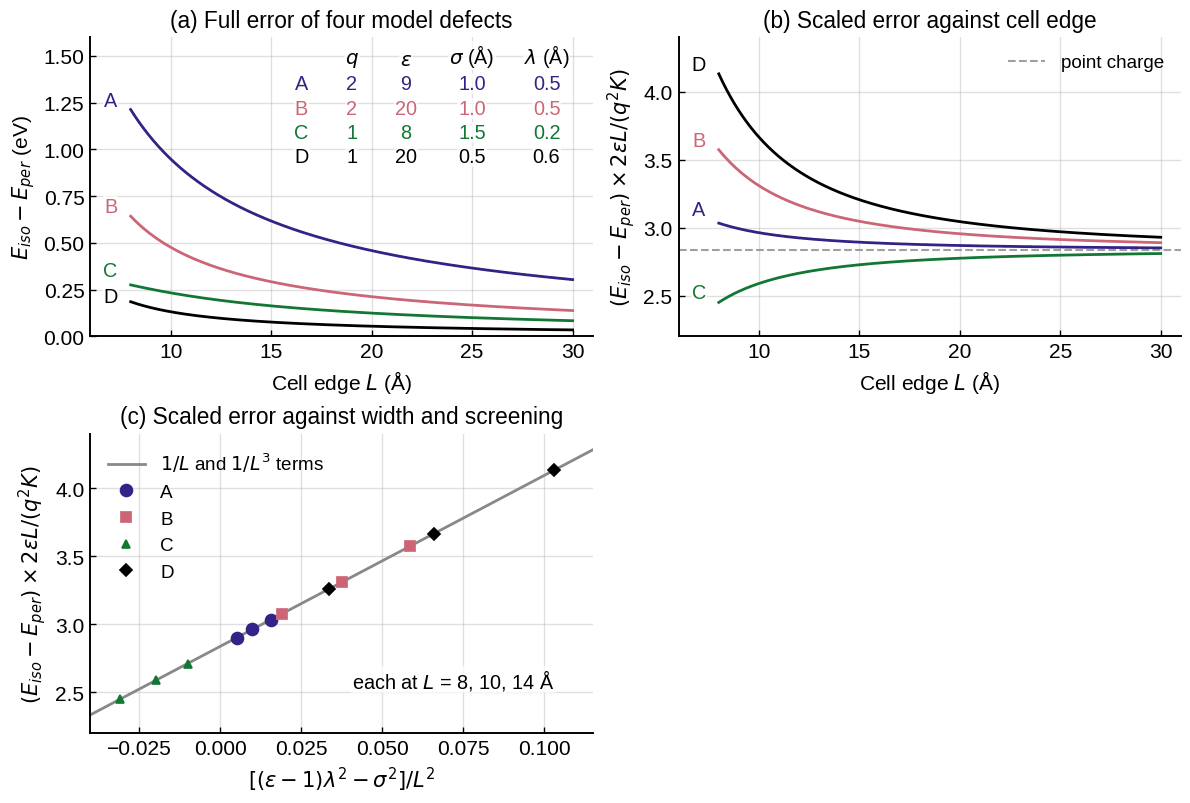

A charged defect in a crystal is often calculated in a cubic cell of edge $L$, repeated in all directions, with a uniform background of opposite charge to keep each cell neutral. The images and the background shift the energy: $E_{per}$ differs from $E_{iso}$, the energy of a single defect in an endless crystal.

The figure shows this error for four model defects, which stand for no particular material. Each has charge $q$ (in elementary charges), spread over a width $\sigma$, in a host of dielectric constant $\varepsilon$. The host screens charge fully only at distances well beyond $\lambda$. The constant $K$ is 14.4 eV Å.

**Question.** A fifth model defect, E, has $q=2$, $\varepsilon=10$, $\sigma=1.0$ Å and $\lambda=1.0$ Å. What is its error $E_{iso}-E_{per}$ in a cell with $L=10$ Å?

A. about 0.53 eV  
B. about 0.82 eV  
C. about 0.95 eV  
D. about 1.1 eV

**Answer: D.**

In panel (c), defects with different charges, widths and screening all fall on one line, so E can be placed there too. Its horizontal position is

$$\frac{(10-1)\times1.0^2-1.0^2}{10^2}=0.08,$$

between the two rightmost black diamonds. Read the height of the grey line there. To turn it into an energy, undo the scaling on the vertical axis by multiplying by

$$\frac{q^2K}{2\varepsilon L}=\frac{4\times14.4}{2\times10\times10}\ \text{eV}=0.288\ \text{eV}.$$

The product is about 1.1 eV.

**Why the others fail**

- **A** has the two terms in the numerator swapped, which puts E at $-0.08$. The line then takes away as much as it should have added. Spreading the charge out lowers the error, as defect C shows, but for E incomplete screening outweighs it.
- **B** uses the dashed point-charge level of panel (b). That level is the limit for large cells. At 10 Å, E is still well above it.
- **C** is the height of curve A in panel (a) at 10 Å. Defect A has the same charge and width, and nearly the same $\varepsilon$, but half the $\lambda$. Since $\lambda$ enters squared, doubling it matters more than the small change in $\varepsilon$. Close to the defect, the attraction of the opposite background is poorly screened; a larger $\lambda$ extends that region and pulls $E_{per}$ further down. E therefore has the larger error, even though its host has the higher dielectric constant.